# Duane–Hunt limit and Kramers continuum of a thick copper anode

An electron that falls through a tube voltage $V$ enters the anode with kinetic energy $T_0=eV$. I want the continuum it generates while it slows to rest in the target. The claims are

$$I(E)=CZ\,(eV-E),\qquad 0<E\le eV,$$

$$I(\lambda)=CZ(hc)^2\,\frac{\lambda/\lambda_0-1}{\lambda^3},\qquad \lambda\ge\lambda_0=\frac{hc}{eV},$$

$$C=\frac{4\alpha}{3\sqrt3\,L\,mc^2},\qquad \eta=\tfrac12 CZ\,eV .$$

**Conventions.**

- $I(E)$ is the mean radiated energy per incident electron and per unit photon energy. $I(\lambda)$ is the same energy per unit wavelength. Both are summed over emission directions and taken before absorption in the anode.
- $\eta$ is the radiated fraction of $T_0$.
- $Z$ is the atomic number, $n$ the number of atoms per volume, $m$ the electron mass and $\alpha$ the fine-structure constant.
- I write $k=e^2/4\pi\varepsilon_0=\alpha\hbar c$ and $r_e=k/mc^2$.
- $L$ is the logarithm in the stopping law, taken as constant.
- Characteristic lines are a separate source term and are left out.

**Data.** The anode is copper, $Z=$ 29, at 40 kV. For the logarithm I use the assumed value $L=$ 6, so every absolute intensity below belongs to this model.

## The limit

I count energy from an electron at rest and set work functions and the initial thermal energy to zero. An electron of kinetic energy $T$ that emits one photon of energy $E$ and stays free keeps $T-E\ge0$. Since $T\le T_0$ throughout the target,

$$E\le eV,\qquad \lambda\ge\lambda_0=\frac{hc}{eV}.$$

In practical units $\lambda_0$ is 12.398 Å divided by the voltage in kilovolts. At 40 kV this gives $\lambda_0=$ 0.3100 Å. The target material does not enter.

## Route 1: adding thin layers along the path

**Inputs.** I take two laws as given. The first is Kramers' thin-target law. One atom, struck by electrons of energy $T$, radiates with the energy-weighted cross-section

$$\chi(E,T)=E\frac{d\sigma}{dE}=\begin{cases}AZ^2/T, & E\le T\\ 0, & E>T\end{cases}\qquad A=\frac{8\pi}{3\sqrt3}\,\alpha r_e^2\,mc^2 .$$

At fixed $T$ this spectrum is flat in $E$ and ends in a step. The second is the non-relativistic stopping law with constant logarithm,

$$-\frac{dT}{dx}=\frac{nBZ}{T},\qquad B=2\pi k^2L,$$

where $x$ is the distance travelled along the path, however much the path bends.

**Energy along the path.** Since $T\,dT=-nBZ\,dx$,

$$T(x)=\sqrt{T_0^2-2nBZ\,x}.$$

The electron can emit a photon of energy $E$ until $T(x)=E$, that is, up to

$$x_E=\frac{T_0^2-E^2}{2nBZ}.$$

**Sum over layers.** A layer $dx$ contributes $n\chi\,dx$, so

$$I(E)=\int_0^{x_E}\frac{nAZ^2}{\sqrt{T_0^2-2nBZx}}\,dx
=\frac{AZ}{B}\Big[-\sqrt{T_0^2-2nBZx}\Big]_0^{x_E}
=\frac{AZ}{B}(T_0-E).$$

The density $n$ has dropped out. One factor $Z$ of the radiation law has cancelled against the $Z$ of the stopping law. The constant is

$$C=\frac AB=\frac{8\pi\alpha r_e^2mc^2}{3\sqrt3}\,\frac1{2\pi k^2L}=\frac{4\alpha}{3\sqrt3\,L\,mc^2},$$

where I used $r_e^2=k^2/(mc^2)^2$. The steps of the thin spectra have added up to a straight line that reaches zero at $E=eV$.

## Route 2: orbit by orbit

Here I assume neither of the two laws. I start from single Coulomb encounters, sort them by angular momentum $J$, and add up the whole slowing-down at fixed $J$ before I sum over $J$. No thin-target spectrum is formed on the way.

### Encounters per unit of energy lost

An encounter with a nucleus at impact parameter $b$ has $J=mvb$. Its element of cross-section is

$$2\pi b\,db=\frac{2\pi J\,dJ}{m^2v^2}=\frac{\pi J\,dJ}{mT}.$$

The energy goes to the target electrons, which I treat as free and initially at rest. For a straight passage at distance $b$ the transverse momentum given to one of them is

$$\Delta p=\int_{-\infty}^{\infty}\frac{k\,b\,dt}{(b^2+v^2t^2)^{3/2}}=\frac{2k}{bv}.$$

The energy given is $(\Delta p)^2/2m=k^2/(b^2T)$. With $nZ$ electrons per volume and $b$ between $b_{\min}$ and $b_{\max}$,

$$-\frac{dT}{dx}=nZ\int_{b_{\min}}^{b_{\max}}\frac{k^2}{b^2T}\,2\pi b\,db=\frac{2\pi nZk^2L}{T},\qquad L=\ln\frac{b_{\max}}{b_{\min}} .$$

While the electron loses an energy $dT$ (counted positive) it covers $dx=T\,dT/(2\pi nZk^2L)$. The number of nuclear encounters with angular momentum in $dJ$ is then

$$dN=n\,\frac{\pi J\,dJ}{mT}\,dx=\frac{J\,dJ\,dT}{2mZk^2L}.$$

The energy $T$ has cancelled: each interval of lost energy holds the same number of encounters of given $J$.

### Radiation from one orbit

I replace the orbit in the field $-Zk/r$ by the parabola with the same $J$. With a parameter $s$ running from $-\infty$ to $\infty$,

$$X=\frac p2(1-s^2),\quad Y=ps,\quad r=\frac p2(1+s^2),\quad t=\tau\Big(s+\frac{s^3}3\Big),$$

$$p=\frac{J^2}{mZk},\qquad \tau=\frac{J^3}{2mZ^2k^2}.$$

These give angular momentum $J$ and total energy zero at every $s$, so they describe the parabolic orbit.

Larmor's formula gives the power $\frac{2k}{3c^3}|\mathbf a|^2$. With $\hat f(\omega)=\int f\,e^{i\omega t}dt$ and Parseval's theorem for real $f$, the energy per unit angular frequency, for $\omega>0$, is

$$w(\omega,J)=\frac{2k}{3\pi c^3}\,|\hat{\mathbf a}(\omega)|^2=\frac{2k\omega^2}{3\pi c^3}\,|\hat{\mathbf v}(\omega)|^2 .$$

The second form follows by partial integration, since $v\to0$ at both ends of the parabola. Because $\mathbf v\,dt=(-ps,\,p)\,ds$, I need two integrals with $\nu=\omega\tau$:

$$\int_{-\infty}^{\infty}e^{i\nu(s+s^3/3)}ds=\frac2{\sqrt3}K_{1/3}(\xi),\qquad
\int_{-\infty}^{\infty}s\,e^{i\nu(s+s^3/3)}ds=\frac{2i}{\sqrt3}K_{2/3}(\xi),$$

$$\xi=\frac{2\nu}3=\frac{\omega J^3}{3mZ^2k^2}.$$

To make them converge fast I shift the contour to $s=i+u$ with real $u$. The exponential becomes $e^{-2\nu/3}e^{-\nu u^2}e^{i\nu u^3/3}$. In this form the integrals are standard representations of the modified Bessel functions $K_{1/3}$ and $K_{2/3}$. Therefore

$$w(\omega,J)=\frac{8k\omega^2p^2}{9\pi c^3}\,\big[K_{1/3}^2(\xi)+K_{2/3}^2(\xi)\big].$$

**Check of the normalisation.** In the time domain $|\mathbf a|=Zk/(mr^2)$ and $Zk/m=p^3/4\tau^2$, so

$$\int|\mathbf a|^2dt=\frac{p^2}{\tau^3}\int_{-\infty}^{\infty}\frac{ds}{(1+s^2)^3}=\frac{3\pi p^2}{8\tau^3}.$$

In the frequency domain, with $\omega=3\xi/2\tau$, the same quantity is

$$\frac1\pi\int_0^\infty|\hat{\mathbf a}|^2d\omega=\frac{9p^2}{2\pi\tau^3}\int_0^\infty\xi^2\big[K_{1/3}^2+K_{2/3}^2\big]d\xi=\frac{9p^2}{2\pi\tau^3}\,\frac{\pi^2}{12}=\frac{3\pi p^2}{8\tau^3}.$$

The two agree.

### Slowing-down first, angular momentum second

I read $w$ as the mean energy emitted in photons of energy $E=\hbar\omega$, and I admit emission while $T\ge E$. Per unit photon energy the orbit gives $w/\hbar$. At fixed $J$ the integral over energy lost runs from $T=E$ to $T=T_0$, and its integrand does not depend on $T$:

$$\frac{dI}{dJ}=\frac{J\,w(E/\hbar,J)}{2mZk^2L\,\hbar}\,(T_0-E).$$

The factor $T_0-E$ is already present for each class of orbits. What remains is to show that the sum over $J$ does not depend on $E$. At fixed $\omega$, $J^3=3mZ^2k^2\xi/\omega$, hence

$$J^5dJ=\tfrac16\,d(J^6)=\frac{3m^2Z^4k^4}{\omega^2}\,\xi\,d\xi .$$

With $p^2=J^4/(mZk)^2$,

$$\int_0^\infty J\,w\,dJ=\frac{8k\omega^2}{9\pi c^3}\,\frac1{m^2Z^2k^2}\,\frac{3m^2Z^4k^4}{\omega^2}\int_0^\infty\xi\big[K_{1/3}^2+K_{2/3}^2\big]d\xi .$$

The frequency cancels. From $\int_0^\infty\xi K_\mu^2\,d\xi=\pi\mu/(2\sin\pi\mu)$ for $|\mu|<1$, the last integral is

$$\frac{\pi}{3\sqrt3}+\frac{2\pi}{3\sqrt3}=\frac\pi{\sqrt3},\qquad\text{so}\qquad \int_0^\infty J\,w\,dJ=\frac{8Z^2k^3}{3\sqrt3\,c^3}.$$

Inserting this and using $k=\alpha\hbar c$,

$$I(E)=\frac{1}{2mZk^2L\hbar}\,\frac{8Z^2k^3}{3\sqrt3\,c^3}\,(T_0-E)=\frac{4\alpha Z}{3\sqrt3\,L\,mc^2}\,(eV-E).$$

This is the line of route 1, with the same constant.

## Wavelength form, maximum and efficiency

Energy in corresponding intervals is equal, so $I(\lambda)=I(E)\,|dE/d\lambda|$ with $E=hc/\lambda$:

$$I(\lambda)=CZ\Big(\frac{hc}{\lambda_0}-\frac{hc}{\lambda}\Big)\frac{hc}{\lambda^2}=CZ(hc)^2\,\frac{\lambda/\lambda_0-1}{\lambda^3}.$$

Its slope follows from

$$\frac{d}{d\lambda}\,\frac{\lambda/\lambda_0-1}{\lambda^3}=\frac{3-2\lambda/\lambda_0}{\lambda^4}.$$

This is positive below $\tfrac32\lambda_0$ and negative above, so the single maximum lies at

$$\lambda_{\max}=\tfrac32\lambda_0,\qquad I(\lambda_{\max})=\frac{4CZ(hc)^2}{27\lambda_0^3}.$$

The peak height grows as $V^3$. The position depends on what is plotted:

| Spectrum | Shape | Maximum |
|---|---|---|
| energy per wavelength | $(\lambda/\lambda_0-1)/\lambda^3$ | $\tfrac32\lambda_0$ |
| photons per wavelength | $(\lambda/\lambda_0-1)/\lambda^2$ | $2\lambda_0$ |
| energy per photon energy | $eV-E$ | none inside; largest as $E\to0$ |

The total radiated energy is $\int_0^{eV}I(E)\,dE=\tfrac12CZ(eV)^2$. Division by $eV$ gives

$$\eta=\tfrac12CZ\,eV=\frac{2\alpha}{3\sqrt3\,L}\,\frac{Z\,eV}{mc^2}.$$

With the assumed $L$, $\eta$ equals 9.16 × 10⁻¹⁰ times $Z$ times the voltage in volts.

The reduced wavelength $\lambda/\lambda_0$ is varied upward from the limit at 1, and the energy and photon spectra per wavelength are each divided by their own maximum; in this form they hold for every tube voltage. Both rise from zero at the limit, but the energy spectrum peaks at $\tfrac32\lambda_0$ and the photon spectrum at $2\lambda_0$. Beyond its peak the photon spectrum falls off more slowly.

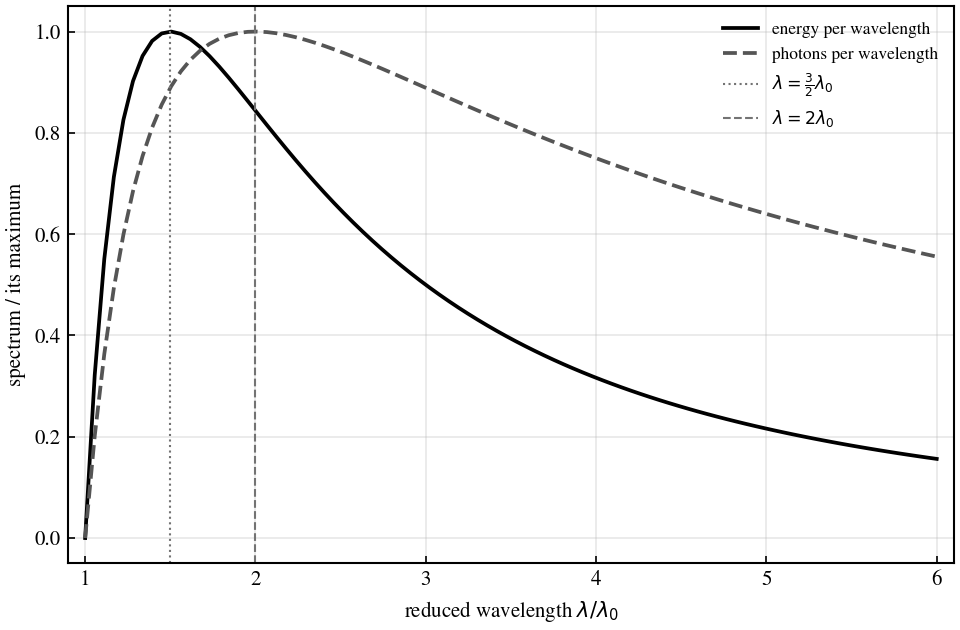

## Copper at the working voltage

The energy-per-wavelength maximum lies at 0.465 Å, which corresponds to a photon energy of 26.7 keV. The part of the continuum energy below photon energy $\tfrac23eV$ is $1-(\tfrac13)^2=\tfrac89$, so eight ninths of it lies at wavelengths longer than the maximum.

The model efficiency is $\eta=$ 0.106 %. This is less than one hundredth, which is consistent with leaving radiation out of the slowing-down law. At a tube current of 40 mA the electrical power is 1600 W and the generated continuum carries 1.70 W.

For a powder pattern I need the continuum inside the accepted band. Take a band from 1.5 Å to 1.6 Å, with photon energies $E_1=hc/\lambda_1$ and $E_2=hc/\lambda_2$. Since $I(E)$ is linear, its integral is the width times the value at the midpoint:

$$\int_{E_2}^{E_1}I\,dE=CZ\,(E_1-E_2)\Big(eV-\frac{E_1+E_2}2\Big).$$

The band holds 2.07 % of the continuum energy, or 35.1 mW in the model. At the same current, lowering the voltage to 30 kV multiplies this in-band power by 0.687. The factor contains neither $C$ nor $L$, so it does not rest on the assumed logarithm.

## What each route assumes

**Both routes**

- The electron is non-relativistic and stops completely inside the target.
- Its energy falls continuously, with the same $T(x)$ for every electron.
- $L$ does not change during the slowing-down.
- Radiation does not alter the slowing-down.
- A photon takes at most the kinetic energy the electron has at that moment.

**Route 1**

- The thin-target spectrum is flat up to $E=T$, with height $AZ^2/T$.
- The stopping power is $nBZ/T$.
- Both constants $A$ and $B$ are inputs, and $C=A/B$.

**Route 2**

- The nuclei act as separate, unscreened Coulomb centres.
- The radiating orbit is the parabola of equal $J$, and all $J$ from zero to infinity contribute.
- Emission follows Larmor's formula, with the classical energy at $\omega$ read as the mean energy in photons $\hbar\omega$ and cut off at $\hbar\omega=T$.
- The target electrons are free, at rest, and receive the impulse of a straight passage between $b_{\min}$ and $b_{\max}$.
- The flatness in $E$, the $1/T$ forms and the numerical factor in $C$ are then results.